# Levelling an inherited dish in the barrier step

**The statement and its signs.** For a copper bond pad in a dielectric field, the dish $d=z_d-z_m$ is the dielectric height minus the copper height; negative $d$ is a protrusion. Time starts when the barrier has cleared from the field, and $d_0>0$ is the dish at that instant. If the slurry removes dielectric faster than copper, $d$ relaxes with a time constant $\tau$ towards $-d_p$ and crosses zero at

$$t^*=\tau\ln\left(1+\frac{d_0}{d_p}\right).\tag{1}$$

**Two sites suffice.** Take a rigid wafer with a copper site of area fraction $\phi$ and a dielectric site of fraction $1-\phi$. The polishing pad is a bed of independent springs on a flat backing, with stiffness $k$ per unit area, under constant mean pressure $P$. While it touches both sites, $p_d-p_m=kd$, and load balance requires $\phi p_m+(1-\phi)p_d=P$. Hence

$$p_m=P-(1-\phi)kd,\qquad p_d=P+\phi kd.\tag{2}$$

Assume Preston's law at fixed sliding speed: the sites descend at $r_mp_m/P$ and $r_dp_d/P$, where $r_d>r_m>0$ are the blanket rates at pressure $P$.

**Where $\tau$ and $d_p$ come from.** Removing copper deepens the dish and removing dielectric reduces it, so

$$\dot d=\frac{r_mp_m-r_dp_d}{P}=-\frac{d+d_p}{\tau},\tag{3}$$

$$\tau=\frac{P}{k\bar r},\qquad d_p=(r_d-r_m)\tau,\qquad \bar r=(1-\phi)r_m+\phi r_d.$$

Each rate in $\bar r$ is weighted by the area of the *other* material. These are the rates of the barrier slurry; the preceding copper step enters through $d_0$. The solution is

$$d(t)=-d_p+(d_0+d_p)\,e^{-t/\tau},\tag{4}$$

and setting $d=0$ gives (1).

**Level is a crossing.** At $d=0$ the pressures are equal, so $\dot d=-(r_d-r_m)$ and polishing must be stopped there. The steady state comes at $d=-d_p$, where $p_m=Pr_d/\bar r$ and $p_d=Pr_m/\bar r$ make the two removal rates equal. As $r_d\to r_m$, $d_p$ vanishes and $t^*$ diverges logarithmically.

**With numbers.** Assume the model values $P=$ 10 kPa, $k=$ 200 Pa/nm, $\phi=$ 0.25, $r_d=$ 1.2 nm/s, $r_m=$ 0.8 nm/s and $d_0=$ 30 nm. Then $\tau=$ 55.6 s, $d_p=$ 22.2 nm and

$t^*=$ 47.5 s.

Dividing the dish by the blanket-rate difference would give 75 s. That is too long, since $\ln(1+x)<x$ for $x>0$, and by (4) it leaves the copper protruding by 8.68 nm.

**The stopping window.** For a tolerance $|d|\le\varepsilon$, with $\varepsilon$ below both $d_0$ and $d_p$, equation (4) gives an interval of length

$$\Delta t=\tau\ln\frac{d_p+\varepsilon}{d_p-\varepsilon}.$$

For $\varepsilon=$ 2 nm it lasts 10.0 s and closes at 52.7 s.

**The cost in thickness.** Let $h_m$ and $h_d$ be the thicknesses removed up to $t^*$. Integrating the load balance gives $\phi h_m/r_m+(1-\phi)h_d/r_d=t^*$, and levelling means $h_d-h_m=d_0$. Therefore

$$h_d=\frac{r_d}{\bar r}\,(r_mt^*+\phi d_0).$$

The model loses 60.6 nm of dielectric and 30.6 nm of copper.

**The contact premise.** During relaxation $p_m$ rises and $p_d$ falls towards its positive steady value. Contact therefore holds throughout if $p_m\ge0$ initially, that is, if

$$d_0\le d_c=\frac{P}{(1-\phi)k},$$

here 66.7 nm. For a deeper dish the dielectric first carries the whole load, and $d$ falls at the constant rate $r_d/(1-\phi)$ until it reaches $d_c$. Then (1) is replaced by

$$t^*=\frac{(1-\phi)(d_0-d_c)}{r_d}+\tau\ln\left(1+\frac{d_c}{d_p}\right).$$

An assumed dish of 100 nm needs 97.8 s, longer than the 94.7 s from (1).

**From two sites to any layout.** Let any number of copper and dielectric sites touch the same spring bed. Site $i$ bears $p_i=P+k(z_i-\bar z)$, where $\bar z$ is the area-weighted mean height. This is linear in the heights, so averaging over each material returns (2) and (3), with $d$ the difference of the two mean heights. The general statement (1) thus holds for the *mean* dish of any such layout in full contact, with the two-site $\tau$ and $d_p$.

Individual bond pads need not be level at $t^*$. Subtracting the copper average shows that a site's excess dish $\delta$ obeys $\dot\delta=-\delta/\tau_m$, with a second time constant $\tau_m=P/(kr_m)$. Hence

$$\delta(t^*)=\delta_0\left(1+\frac{d_0}{d_p}\right)^{-\tau/\tau_m}.$$

Split the model's copper into two equal bond pads with dishes $d_0\pm\delta_0$, assuming $\delta_0=$ 10 nm, which preserves contact. With $\tau_m=$ 62.5 s, one is recessed and the other protrudes by 4.68 nm at $t^*$. The deviation falls to $\varepsilon$ at $\tau_m\ln(\delta_0/\varepsilon)=$ 101 s, after the window for the mean has closed. No stopping time brings both of these bond pads within tolerance.

Polishing time runs along the horizontal axis of the plot, which follows the mean dish (4) and the two bond pads for the model values, with $d_0=$ 30 nm and $\delta_0=$ 10 nm. The mean crosses zero at $t^*=$ 47.5 s and keeps falling towards $-d_p$, spending only 10.0 s within the tolerance $\varepsilon=$ 2 nm. The shallower pad has already left the tolerance band as a protrusion before the deeper one enters it.

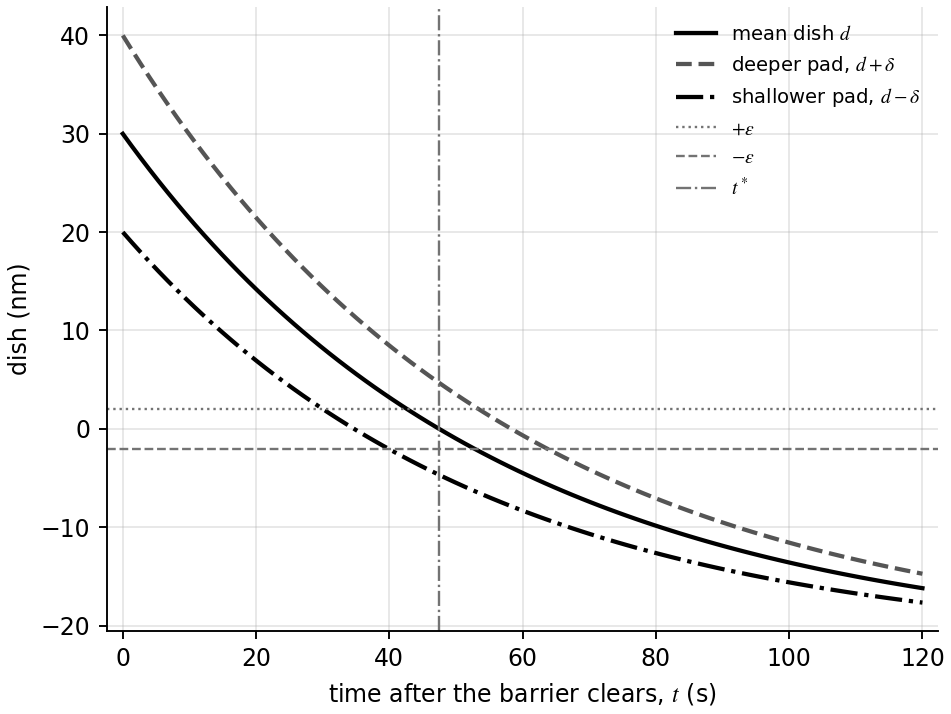

